## What the limit says

Hot implantation can make a metal film swell: vacancies collect in voids while the matching interstitials build extra lattice planes at dislocations. The result derived here caps this process. If dislocations capture interstitials more strongly than vacancies by a fraction $B$, the swelling per surviving displacement per atom is at most $B/4$. For small $B$ this ceiling is approached when voids and dislocations are equally strong sinks.

## Premises and conventions

Consider a nickel film crossed by Ni ions that come to rest below it.

1. **Equal production.** Each surviving displacement leaves one mobile vacancy and one mobile interstitial in the film. The production rate of such pairs, per atom of the film, is $G$. Implanted ions add no interstitials, and defects are produced singly, not in clusters.
2. **Two kinds of sink.** Defects are lost to voids and dislocations. Losses to the film faces, mutual recombination and thermal emission from sinks are omitted.
3. **Uniform, quasi-steady film.** Mean defect concentrations are uniform, and sinks change slowly enough for production and loss to balance at each moment.
4. **Volume.** A vacancy absorbed by a void adds one atomic volume to it; an absorbed interstitial removes one. The volume due to defects in solution is omitted.

Let $c_v$ and $c_i$ be the numbers of vacancies and interstitials per atom, and $D_v$ and $D_i$ their diffusion coefficients. A sink strength $S$ is defined by the loss rate $S D c$ per atom, so it has the dimension of inverse area.

Swelling $s$ is void volume divided by the volume of solid matter. Void and dislocation densities are also counted per volume of solid matter.

## Step 1: Sink strengths

Take a spherical void of radius $R$, far from its neighbours, in a solid with defect concentration $C_\infty$ per volume. Without thermal emission, an ideally absorbing surface has $C(R)=0$. The steady spherical diffusion equation,

$$\frac{d}{dr}\left(r^2\frac{dC}{dr}\right)=0,$$

then has the solution $C=C_\infty(1-R/r)$. The inward current is

$$4\pi r^2D\frac{dC}{dr}=4\pi R D C_\infty .$$

With $N_v$ voids per volume, the void sink strength is therefore

$$S_v=4\pi R N_v .$$

The same radius is used for both defects, so voids are neutral sinks.

For dislocations, let the sink strength for vacancies be $S_d$. Their preference for interstitials is expressed by

$$S_{d,i}=(1+B)S_d,\qquad B>0 .$$

This defines the bias $B$. The biased-to-void sink-strength ratio is

$$Q=\frac{S_d}{S_v}.$$

## Step 2: Steady defect balances

Production equals loss for each species:

$$G=D_vc_v(S_v+S_d),$$

$$G=D_ic_i\left[S_v+(1+B)S_d\right].$$

Solving for the products that set the sink currents gives

$$D_vc_v=\frac{G}{S_v+S_d},\qquad
D_ic_i=\frac{G}{S_v+(1+B)S_d}.$$

The diffusion coefficients have dropped out of the right-hand sides. A faster defect has a lower steady concentration, and the product $Dc$ is unchanged.

## Step 3: Net vacancy capture by voids

Voids absorb vacancies at the rate $S_vD_vc_v$ and interstitials at the rate $S_vD_ic_i$, both per atom. By premise 4, the difference is the swelling rate:

$$\frac{ds}{dt}=S_v(D_vc_v-D_ic_i).$$

Insert the steady products and use a common denominator:

$$\frac{ds}{dt}
=G\,\frac{B S_vS_d}{(S_v+S_d)\left[S_v+(1+B)S_d\right]}.$$

Define the surviving displacement dose by $d\varphi=G\,dt$. Dividing numerator and denominator by $S_v^2$ gives the swelling per surviving displacement per atom,

$$f(Q,B)=\frac{ds}{d\varphi}
=\frac{BQ}{(1+Q)\left[1+(1+B)Q\right]}.$$

Atom conservation provides a check. The net interstitial capture by dislocations is

$$(1+B)S_dD_ic_i-S_dD_vc_v .$$

Subtracting the two balances in Step 2 shows that this equals $S_v(D_vc_v-D_ic_i)$. Each net vacancy stored in a void is matched by an atom added at a dislocation.

## Step 4: The small-bias law

Compare $f$ with

$$f_0=\frac{BQ}{(1+Q)^2}.$$

Their ratio is

$$\frac{f_0}{f}=\frac{1+(1+B)Q}{1+Q}
=1+\frac{BQ}{1+Q}.$$

Since $Q/(1+Q)<1$, the ratio exceeds one by less than $B$. Thus $f_0$ is the leading law for small bias, and it lies above $f$ for every positive $B$ and $Q$.

## Step 5: The quarter-bias ceiling

Subtract $Q/(1+Q)^2$ from one quarter:

$$\frac14-\frac{Q}{(1+Q)^2}
=\frac{(1+Q)^2-4Q}{4(1+Q)^2}
=\frac{(1-Q)^2}{4(1+Q)^2}\ge0 .$$

Equality requires $Q=1$. Hence

$$f<f_0\le\frac B4 .$$

The small-bias law has its maximum $B/4$ at $Q=1$. The full expression stays below that value even when $B$ is not small.

Its own maximum follows from

$$\frac Bf=\frac1Q+(1+B)Q+2+B .$$

Let $q=\sqrt{1+B}$. Completing the square gives

$$\frac1Q+q^2Q=\left(\frac1{\sqrt Q}-q\sqrt Q\right)^2+2q .$$

The square vanishes at $Q=1/q$, where $B/f=1+q^2+2q=(1+q)^2$. Since $B=q^2-1$,

$$f_{\max}=\frac{B}{(1+q)^2}
=\frac{\sqrt{1+B}-1}{\sqrt{1+B}+1}.$$

As $B\to0$, the optimum moves to $Q=1$ and $f_{\max}/B$ tends to $1/4$.

The swelling per surviving displacement per atom, divided by the bias, is plotted against $Q$ for two assumed biases, $B=$ 0.1 and $B=1$, together with the small-bias law $f_0/B$. Only the small-bias law touches the ceiling, at $Q=1$; with increasing bias the maximum of $f/B$ becomes lower and moves to smaller $Q$. All three curves fall towards zero when either kind of sink dominates.

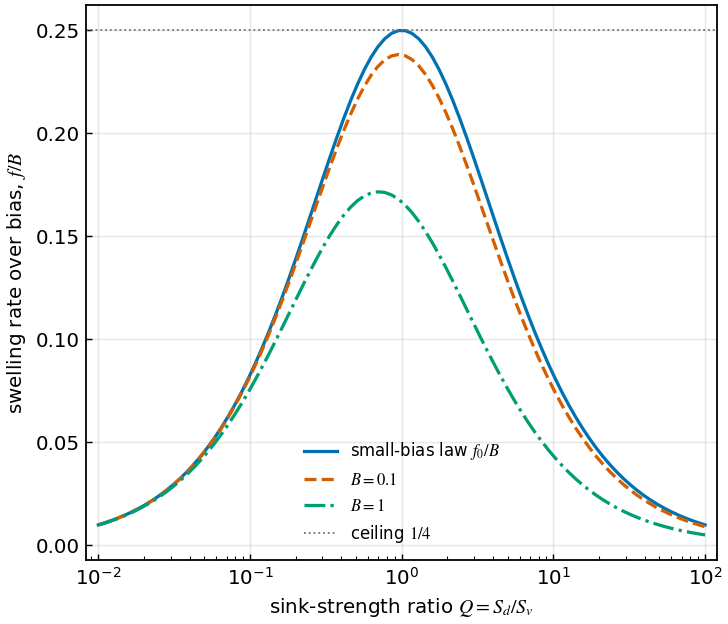

## Step 6: Consequences for an implant

**Both extremes suppress swelling.** With few dislocations, $Q\to0$, and voids receive nearly equal numbers of both defects. With dominant dislocations, $Q\to\infty$, and few defects reach voids. The small-bias law is unchanged by $Q\to1/Q$. A tenfold imbalance in either direction reduces it to 0.331 of its maximum.

**Void growth changes the rate.** Differentiation gives

$$\frac{df_0}{dQ}=B\,\frac{1-Q}{(1+Q)^3}.$$

At fixed void density, dislocation sink strength and bias, growing voids raise $S_v$ and lower $Q$. Under these conditions, if $Q$ starts above one, the small-bias swelling rate rises until $Q=1$ and then falls.

**The ceiling applies to the accumulated dose.** For constant $B$, integrating $ds/d\varphi<B/4$ gives

$$\Delta s<\frac{B\varphi}{4},$$

whatever path $Q$ follows during the implant.

**Recombination cannot raise the ceiling.** If pairs recombine at a rate $r\ge0$ per atom, $G$ becomes $G-r$ in both balances. The swelling rate becomes $(G-r)f$, which is no greater than $Gf$.

## Numerical illustration: a nickel film model

A model film represents nickel under hot Ni implantation. Its microstructure and defect parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| Solid-equivalent thickness $h$ | 200 nm | given |
| Calculated displacements per atom | 10 | given |
| Surviving fraction | 0.2 | assumed |
| Dislocation bias $B$ | 0.1 | assumed |
| Dislocation sink strength $S_d$ | 10¹¹ $\mathrm{cm^{-2}}$ | assumed |
| Void radius $R$ | 5 nm | assumed |
| Void density $N_v$ | 10¹⁶ $\mathrm{cm^{-3}}$ | assumed |

The void sink strength is $S_v=4\pi RN_v=$ 6.28 × 10¹⁰ $\mathrm{cm^{-2}}$, so $Q=$ 1.59. The full expression gives

$f=$ 0.0223 per surviving displacement per atom.

The ceiling $B/4$ is 0.0250, so this microstructure swells at 89.3 % of the ceiling rate.

The surviving dose is the calculated dose times the surviving fraction, $\varphi=$ 2. The accumulated swelling is therefore below 5 %, even though the voids and dislocations may evolve.

Assume further that the film keeps its lateral dimensions, loses no atoms and has no elastic volume change. All swelling then appears as thickness, $\Delta h=h\,\Delta s$, and the film thickens by less than 10 nm.